# Tunnelling with an Arrhenius slope: what changes it?

**Question.** Electrons tunnel from 4H-SiC into SiO₂ at $T=$ 448 K and an oxide field $E=$ 8.0 MV/cm. The barrier shrinks linearly on heating, $\phi(T)=\phi_0-\alpha T$. How does the apparent activation energy $E_a$ respond to each of these changes, made one at a time?

- **A:** $E$ rises to 10 MV/cm.
- **B:** $T$ rises to 498 K.
- **C:** $\alpha$ doubles.
- **D:** $\alpha$ changes sign, so the barrier grows on heating.

The intercept $\phi_0$ stays fixed throughout, so $\phi$ follows $T$ and $\alpha$.

## Model and result

The model assumes $\alpha=$ 0.7 meV/K, $\phi_0=$ 3.0 eV and a tunnelling mass $m=$ 0.42 $m_e$. Here $\phi$ is an energy, $E>0$ is the field magnitude, $q$ is the elementary charge and $k$ is Boltzmann's constant. The electron starts at energy $\phi$ below the top of a triangular barrier, and the oxide is thicker than $\phi/(qE)$. The WKB exponent is then

$$\frac{2}{\hbar}\int_0^{\phi/(qE)}\sqrt{2m(\phi-qEx)}\,dx=\frac{b\,\phi^{3/2}}{E},\qquad b=\frac{4\sqrt{2m}}{3\hbar q}.$$

Take $J=A\exp(-b\phi^{3/2}/E)$ with $A$, $b$ and $E$ independent of temperature. The local Arrhenius energy is

$$E_a\equiv-\frac{\partial\ln J}{\partial(1/kT)}=kT^2\,\frac{\partial\ln J}{\partial T}.$$

Since $d\phi/dT=-\alpha$, the chain rule gives

$$\boxed{E_a=\frac{3}{2}\,\frac{b\,\alpha\sqrt{\phi}\,kT^2}{E}}$$

In the starting state $\phi=$ 2.69 eV and $E_a=$ 165 meV. The model contains no trap, so this energy is not a trap depth.

## Predict by reasoning

**A: down.** A stronger field shortens the tunnelling path, so the exponent responds less to a given loss of barrier height. $E_a$ falls as $1/E$.

**B: up, but by less than $T^2$.** The factor $T^2$ grows while $\sqrt{\phi}$ shrinks. The logarithmic slope decides the sign:

$$\frac{\partial\ln E_a}{\partial\ln T}=2-\frac{\alpha T}{2\phi}.$$

It is positive as long as $\alpha T<4\phi$, which holds over the whole step.

**C: up, but by less than a factor of two.** The barrier falls twice as fast with temperature, but it is also lower at the working temperature.

**D: negative, with a larger magnitude.** Heating now reduces the current. The barrier at the working temperature is higher than before, which increases $\sqrt{\phi}$.

## Check by calculation

With primes for the changed state, the boxed result gives

$$\frac{E_a'}{E_a}=\frac{\alpha'}{\alpha}\left(\frac{T'}{T}\right)^2\frac{E}{E'}\sqrt{\frac{\phi'}{\phi}}.$$

| Change | $\phi'$ (eV) | $E_a'/E_a$ | $E_a'$ (meV) | $E_a'-E_a$ (meV) |
|---|---|---|---|---|
| A: higher field | 2.69 | 0.800 | 132 | −32.9 |
| B: higher temperature | 2.65 | 1.23 | 202 | 37.5 |
| C: doubled $\alpha$ | 2.37 | 1.88 | 310 | 145 |
| D: reversed $\alpha$ | 3.31 | −1.11 | −183 | −348 |

All four signs agree with the reasoning. For B, the $T^2$ factor alone would give a ratio of 1.24; the lower barrier reduces it to 1.23. For C, the same effect reduces the ratio from 2 to 1.88.

Setting $\alpha=0$ gives $E_a=0$: within this model, the whole Arrhenius slope comes from the temperature dependence of the barrier.

How does $E_a$ vary with $\alpha$, and what do field and temperature do to that dependence? The plot shows $E_a$ against $\alpha$ at fixed $\phi_0=$ 3.0 eV and $m=$ 0.42 $m_e$, for the starting state (448 K, 8.0 MV/cm), for the field raised to 10 MV/cm and for the temperature raised to 498 K; vertical lines mark the starting $\alpha$ and its values in C and D. All three curves cross zero at $\alpha=0$ and change sign there, while the higher field brings $E_a$ closer to zero and the higher temperature takes it further away.

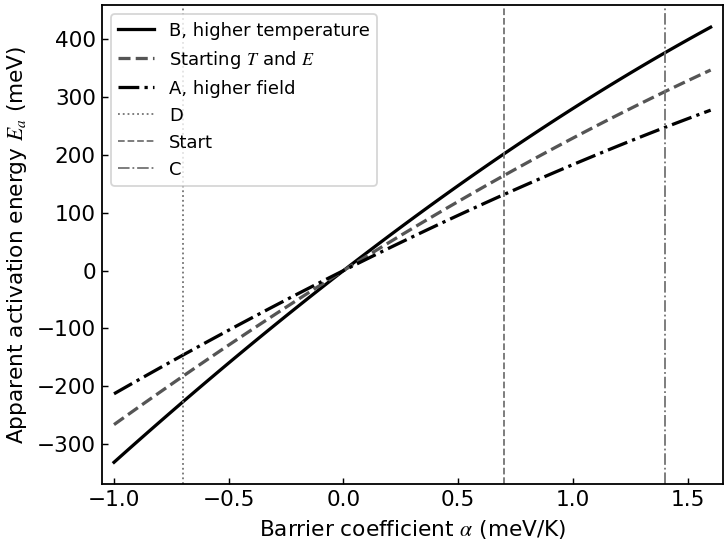

